\paragraph{On the notation.}
Let $E=\hbar\omega$ be the photon energy, let fields vary as $e^{-i\omega t}$, and write $\varepsilon=\varepsilon_1+i\varepsilon_2$ with $\varepsilon_2\ge 0$ for absorption at $E>0$. A Tauc--Lorentz term has an amplitude $A>0$, a peak parameter $E_0>0$, a broadening $C>0$ and a gap $E_g\ge 0$, all of them energies. With
\begin{equation}
D(E)=(E^2-E_0^2)^2+C^2E^2,\qquad K=AE_0C,
\end{equation}
its absorption is
\begin{equation}
\varepsilon_2(E)=\frac{K\,(E-E_g)^2}{E\,D(E)}\quad (E>E_g),\qquad \varepsilon_2(E)=0\quad (0<E\le E_g).
\end{equation}
Absorption at negative energies follows from $\varepsilon_2(-E)=-\varepsilon_2(E)$. The constant $\varepsilon_\infty$ is the limit of $\varepsilon_1$ as $E\to\infty$.

\paragraph{On the claim.}
At high photon energy
\begin{equation}
\varepsilon_1(E)-\varepsilon_\infty\;\to\;-\frac{E_p^2}{E^2},\qquad
E_p^2=\frac{2}{\pi}\,K\,I(E_g),\qquad
I(E_g)=\int_{E_g}^{\infty}\frac{(\xi-E_g)^2}{D(\xi)}\,d\xi .
\end{equation}
The arrow means that $E^2(\varepsilon_1-\varepsilon_\infty)$ tends to $-E_p^2$. The claim has two further parts: $E_p^2$ is finite, and $E_p^2\to AE_0$ as $E_g\to 0$ with $A$, $E_0$ and $C$ fixed.

\paragraph{On the name ``strength''.}
A free electron of mass $m_e$ obeys $m_e\ddot x=-e\mathcal E$ in a field $\mathcal E$, so a density $n$ of them contributes $-\hbar^2ne^2/(\varepsilon_0m_eE^2)$ to $\varepsilon_1$. Equating this to $-E_p^2/E^2$ gives the equivalent density
\begin{equation}
n_{\mathrm{eq}}=\frac{\varepsilon_0m_eE_p^2}{\hbar^2e^2}.
\end{equation}
For a chosen reference density $N$ of electrons, the dimensionless oscillator strength per electron is $n_{\mathrm{eq}}/N$. Thus $E_p^2$ carries the strength, in units of energy squared.

\paragraph{On a tempting shortcut.}
Put $g(\xi)=\xi\,\varepsilon_2(\xi)$, which vanishes below $E_g$ and behaves as $K/\xi^2$ at large $\xi$. The Kramers--Kronig relation reads
\begin{equation}
\varepsilon_1(E)-\varepsilon_\infty=\frac{2}{\pi}\,\mathrm{P}\!\int_0^\infty\frac{g(\xi)}{\xi^2-E^2}\,d\xi .
\end{equation}
Expanding $1/(\xi^2-E^2)$ in powers of $\xi/E$ gives the claimed first term. The next coefficient would be $\int\xi^2g\,d\xi$, which diverges because $\xi^2g\to K$. The expansion also fails to converge for $\xi\ge E$, a range that is part of the integral. The first term therefore needs a proof that controls the remainder as a whole.

\section*{First derivation: a subtraction on the real axis}

\paragraph{Finiteness.}
For real $\xi$ the denominator $D$ is positive: its two squares cannot vanish together. The integrand of $I$ is thus continuous, and it falls as $\xi^{-2}$. Hence $I$ and $E_p^2$ are finite.

\paragraph{Separating the leading term.}
The algebraic identity
\begin{equation}
\frac{1}{\xi^2-E^2}=-\frac{1}{E^2}+\frac{\xi^2}{E^2(\xi^2-E^2)}
\end{equation}
turns the Kramers--Kronig relation into
\begin{equation}
\varepsilon_1-\varepsilon_\infty=-\frac{E_p^2}{E^2}+\frac{r(E)}{E^2},\qquad
r(E)=\frac{2}{\pi}\,\mathrm{P}\!\int_0^\infty\frac{h(\xi)}{\xi^2-E^2}\,d\xi,
\end{equation}
with $h(\xi)=\xi^2g(\xi)$. It remains to show that $r(E)\to 0$.

\paragraph{Removing the principal value.}
Substitute $\xi=Ex$. An antiderivative of $1/(x^2-1)$ is $\tfrac12\ln|(x-1)/(x+1)|$. It vanishes at $x=0$ and as $x\to\infty$, and its values at $1-\delta$ and $1+\delta$ differ by an amount that vanishes with $\delta$. So $\mathrm{P}\int_0^\infty dx/(x^2-1)=0$, and $h(E)$ may be subtracted from $h(Ex)$ at no cost:
\begin{equation}
r(E)=\frac{2}{\pi E}\int_0^\infty\frac{h(Ex)-h(E)}{x^2-1}\,dx .
\end{equation}
The integrand is now regular at $x=1$.

\paragraph{Bounding the remainder.}
The function $h$ is continuous and tends to $K$, so $0\le h\le M$ for some $M$. Its double zero at $E_g$ makes $h'$ continuous there, and $h'$ falls at least as fast as $\xi^{-2}$, so $\xi|h'(\xi)|\le M'$ for some $M'$.

For $x<\tfrac12$ and $x>2$ the numerator is at most $M$ in magnitude, and
\begin{equation}
\int_0^{1/2}\frac{dx}{1-x^2}+\int_2^\infty\frac{dx}{x^2-1}=\ln 3 .
\end{equation}
For $\tfrac12\le x\le 2$ the mean value theorem gives $|h(Ex)-h(E)|\le 2M'|x-1|$, since the intermediate point is at least $E/2$. Division by $|x^2-1|$ leaves $2M'/(x+1)$, whose integral over this range is $2M'\ln 2$. Together,
\begin{equation}
|r(E)|\le\frac{2}{\pi E}\left(M\ln 3+2M'\ln 2\right)\to 0 ,
\end{equation}
which proves the high-energy law.

\paragraph{Closing the gap.}
Extend the integrand of $I$ by zero below $E_g$. For every $E_g\ge 0$ it is then bounded by $\xi^2/D(\xi)$, which is integrable and independent of $E_g$. Dominated convergence permits the limit inside the integral, so $I(E_g)\to I(0)$ with
\begin{equation}
I(0)=\int_0^\infty\frac{\xi^2\,d\xi}{D(\xi)}=\int_0^\infty\frac{d\xi}{(\xi-E_0^2/\xi)^2+C^2}.
\end{equation}
The substitution $\xi\to E_0^2/\xi$ leaves the denominator unchanged and multiplies $d\xi$ by $E_0^2/\xi^2$. The mean of the two forms contains $(1+E_0^2/\xi^2)\,d\xi=du$ with $u=\xi-E_0^2/\xi$, and $u$ runs over the whole real line:
\begin{equation}
I(0)=\frac12\int_{-\infty}^{\infty}\frac{du}{u^2+C^2}=\frac{\pi}{2C}.
\end{equation}
Therefore $E_p^2\to(2/\pi)\,AE_0C\cdot\pi/(2C)=AE_0$. The broadening cancels.

\section*{Second derivation: building the analytic function}

\paragraph{A function with the right imaginary part.}
Take $E_g>0$ and $0<C<2E_0$. A causal response is analytic in the upper half of the complex energy plane. Such a function can be built without the Kramers--Kronig integral. With principal logarithms define, for $\mathrm{Im}\,z>0$,
\begin{equation}
L(z)=\frac{1}{z}\left[(z+E_g)^2\,\mathrm{Log}\frac{E_g+z}{E_0}-(z-E_g)^2\,\mathrm{Log}\frac{E_g-z}{E_0}\right].
\end{equation}
As $z$ descends to a real $E>E_g$, the second logarithm acquires the imaginary part $-\pi$ and the first stays real. Hence
\begin{equation}
\mathrm{Im}\,L(E)=\frac{\pi(E-E_g)^2}{E}\quad(E>E_g),
\end{equation}
and $\mathrm{Im}\,L=0$ for $|E|<E_g$. For $E<-E_g$ the first logarithm acquires $+\pi$, which gives the required odd continuation. So $(K/\pi)L/D$ has the imaginary part $\varepsilon_2$ on the whole real axis.

\paragraph{Removing the poles.}
Let
\begin{equation}
\nu=\sqrt{E_0^2-C^2/4},\qquad w=\nu+\frac{iC}{2},\qquad w^2=E_0^2-\frac{C^2}{2}+iC\nu .
\end{equation}
Then $D(z)=(z^2-w^2)(z^2-w^{*2})$, with simple zeros at $w$ and $-w^*$ in the upper half-plane. Real constants $a$ and $b$ exist with $a+bw^2=L(w)$, since $\mathrm{Im}\,w^2=C\nu\neq0$. The imaginary part of this equation gives
\begin{equation}
b=\frac{\mathrm{Im}\,L(w)}{C\nu}.
\end{equation}
The symmetry $L(-z^*)=L(z)^*$ makes $a+bz^2$ match $L$ at $-w^*$ as well. Therefore
\begin{equation}
\varepsilon(z)=\varepsilon_\infty+\frac{K}{\pi}\,\frac{L(z)-a-bz^2}{D(z)}
\end{equation}
is analytic in the upper half-plane. The added polynomial is real on the real axis and leaves $\varepsilon_2$ untouched.

\paragraph{Why no other function will do.}
The function just built is continuous up to the real axis: $L$ is finite at $z=0$, where its bracket vanishes, and the squares suppress the logarithms at $\pm E_g$. Suppose a second function has the same imaginary part on the axis, the same analyticity and continuity, and the same limit $\varepsilon_\infty$ at infinity. The imaginary part of the difference is harmonic, zero on the axis and zero at infinity. By the maximum principle it vanishes throughout, so the difference is a real constant, and the limit at infinity makes that constant zero.

\paragraph{Reading off the strength.}
At large $|z|$, $L(z)$ is bounded by a constant times $|z|\ln|z/E_0|$, while $D(z)$ grows as $z^4$. Thus $z^2L/D\to0$ and $z^2(\varepsilon-\varepsilon_\infty)\to-Kb/\pi$. The high-energy law follows, with
\begin{equation}
E_p^2=\frac{Kb}{\pi}=\frac{AE_0}{\pi\nu}\,\mathrm{Im}\,L(w).
\end{equation}
This is finite and contains no integral.

\paragraph{Recovering the integral.}
Integrate $z(\varepsilon-\varepsilon_\infty)$ along the real axis from $-R$ to $R$ and back along the upper semicircle. Cauchy's theorem makes the sum zero. On the arc the integrand tends to $-E_p^2/z$, so the arc contributes $-i\pi E_p^2$ as $R\to\infty$. On the axis the part with $\varepsilon_1$ is odd and cancels. What remains is
\begin{equation}
2i\int_{E_g}^\infty\xi\,\varepsilon_2(\xi)\,d\xi=i\pi E_p^2 ,
\end{equation}
which is $E_p^2=(2/\pi)K\,I(E_g)$.

\paragraph{Closing the gap again.}
At fixed $w$ the logarithms are continuous as $E_g\to0$, and
\begin{equation}
L(w)\to w\left[\mathrm{Log}\frac{w}{E_0}-\mathrm{Log}\frac{-w}{E_0}\right]=i\pi w .
\end{equation}
Since $\mathrm{Im}(i\pi w)=\pi\nu$, again $E_p^2\to AE_0$.

\section*{Consequences and a model film}

\paragraph{On using $AE_0$ at a finite gap.}
Differentiation of $I$ gives
\begin{equation}
I'(E_g)=-2\int_{E_g}^\infty\frac{\xi-E_g}{D(\xi)}\,d\xi<0,\qquad
I''(E_g)=2\int_{E_g}^\infty\frac{d\xi}{D(\xi)}>0 .
\end{equation}
The strength falls as the gap opens, and its curve lies above its tangent at $E_g=0$. For $C<2E_0$ set $\beta=\arccos[C/(2E_0)]$. With $u=\xi^2$,
\begin{equation}
\int_0^\infty\frac{\xi\,d\xi}{D(\xi)}=\frac12\int_0^\infty\frac{du}{(u-E_0^2+C^2/2)^2+C^2\nu^2}=\frac{\beta}{C\nu},
\end{equation}
because $C\nu=E_0^2\sin2\beta$ and $E_0^2-C^2/2=-E_0^2\cos2\beta$. Hence, for $E_g>0$,
\begin{equation}
1-\frac{4\beta E_g}{\pi\nu}<\frac{E_p^2}{AE_0}<1 .
\end{equation}

\paragraph{On a silicon-rich nitride model.}
Consider a model film of silicon-rich silicon nitride described by one term with assumed parameters $A=$ 70 eV, $E_0=$ 7 eV, $C=$ 4 eV and $E_g=$ 2.5 eV. The integral gives $E_p^2=$ 252 eV$^2$, or $E_p=$ 15.9 eV. The ratio $E_p^2/(AE_0)$ is 0.514, and the lower bound just derived is 0.392. The equivalent free-electron density is 1.83 × 10²³ cm$^{-3}$. These numbers belong to the model.

The relative strength $E_p^2/(AE_0)$ pulls away from its linear lower bound as the gap opens, although both start from 1 with the same slope. The figure shows the two against $E_g$ at fixed $E_0=$ 7 eV and $C=$ 4 eV; the amplitude $A$ cancels in the ratio. The vertical line marks the gap of the model film.

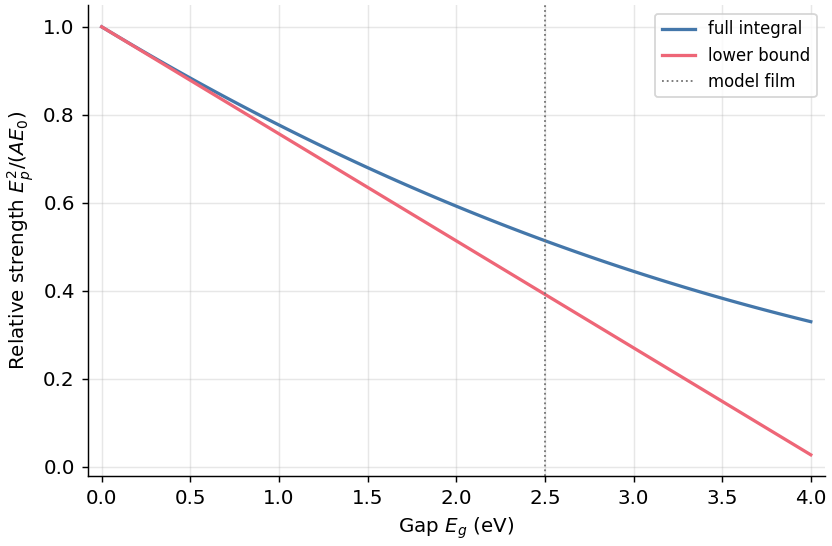

\paragraph{On where the strength sits.}
Let an ellipsometric spectrum of this film end at 6.5 eV. The fraction of $E_p^2$ carried by absorption above that energy is
\begin{equation}
\frac{1}{I(E_g)}\int_{E_m}^\infty\frac{(\xi-E_g)^2}{D(\xi)}\,d\xi ,
\end{equation}
where $E_m$ is the end of the spectrum. Its value is 0.876. This part of the strength comes from the assumed line shape outside the recorded range.

\paragraph{On the approach to the limit.}
For real $E>E_g$ the real part of $L$ grows as $4E_g\ln(E/E_0)$. The constructed function then gives
\begin{equation}
\varepsilon_1-\varepsilon_\infty=-\frac{E_p^2}{E^2}+O\!\left(\frac{\ln(E/E_0)}{E^4}\right),\qquad \varepsilon_2\sim\frac{K}{E^3}.
\end{equation}
For the model film the ratio $-E^2(\varepsilon_1-\varepsilon_\infty)/E_p^2$ is as follows.

\begin{center}
\begin{tabular}{cc}
$E$ (eV) & ratio \\
20 & 0.9870 \\
50 & 0.9910 \\
200 & 0.9986
\end{tabular}
\end{center}
The distance from 1 shrinks from each row to the next.

\section*{What each route assumes}

\paragraph{The first route.}
It takes the Kramers--Kronig relation with the constant $\varepsilon_\infty$ as its premise. It needs $A,E_0,C>0$ and $E_g\ge0$, and places no upper limit on $C$. The bound on $r(E)$ uses two properties of the line shape: $\xi^3\varepsilon_2$ is bounded, and so is $\xi$ times its derivative. The zero-gap value rests on dominated convergence and an inversion of the integration variable.

\paragraph{The second route.}
It takes analyticity in the upper half-plane, continuity up to the real axis and the limit $\varepsilon_\infty$ at infinity as its premises. The construction is carried out for $E_g>0$ and $0<C<2E_0$; the condition on $C$ makes $\nu$ real and positive. The strength comes from the removal of two poles, and the zero-gap value from the phase difference $\pi$ between two logarithms. Cauchy's theorem enters to identify this strength with the absorption integral.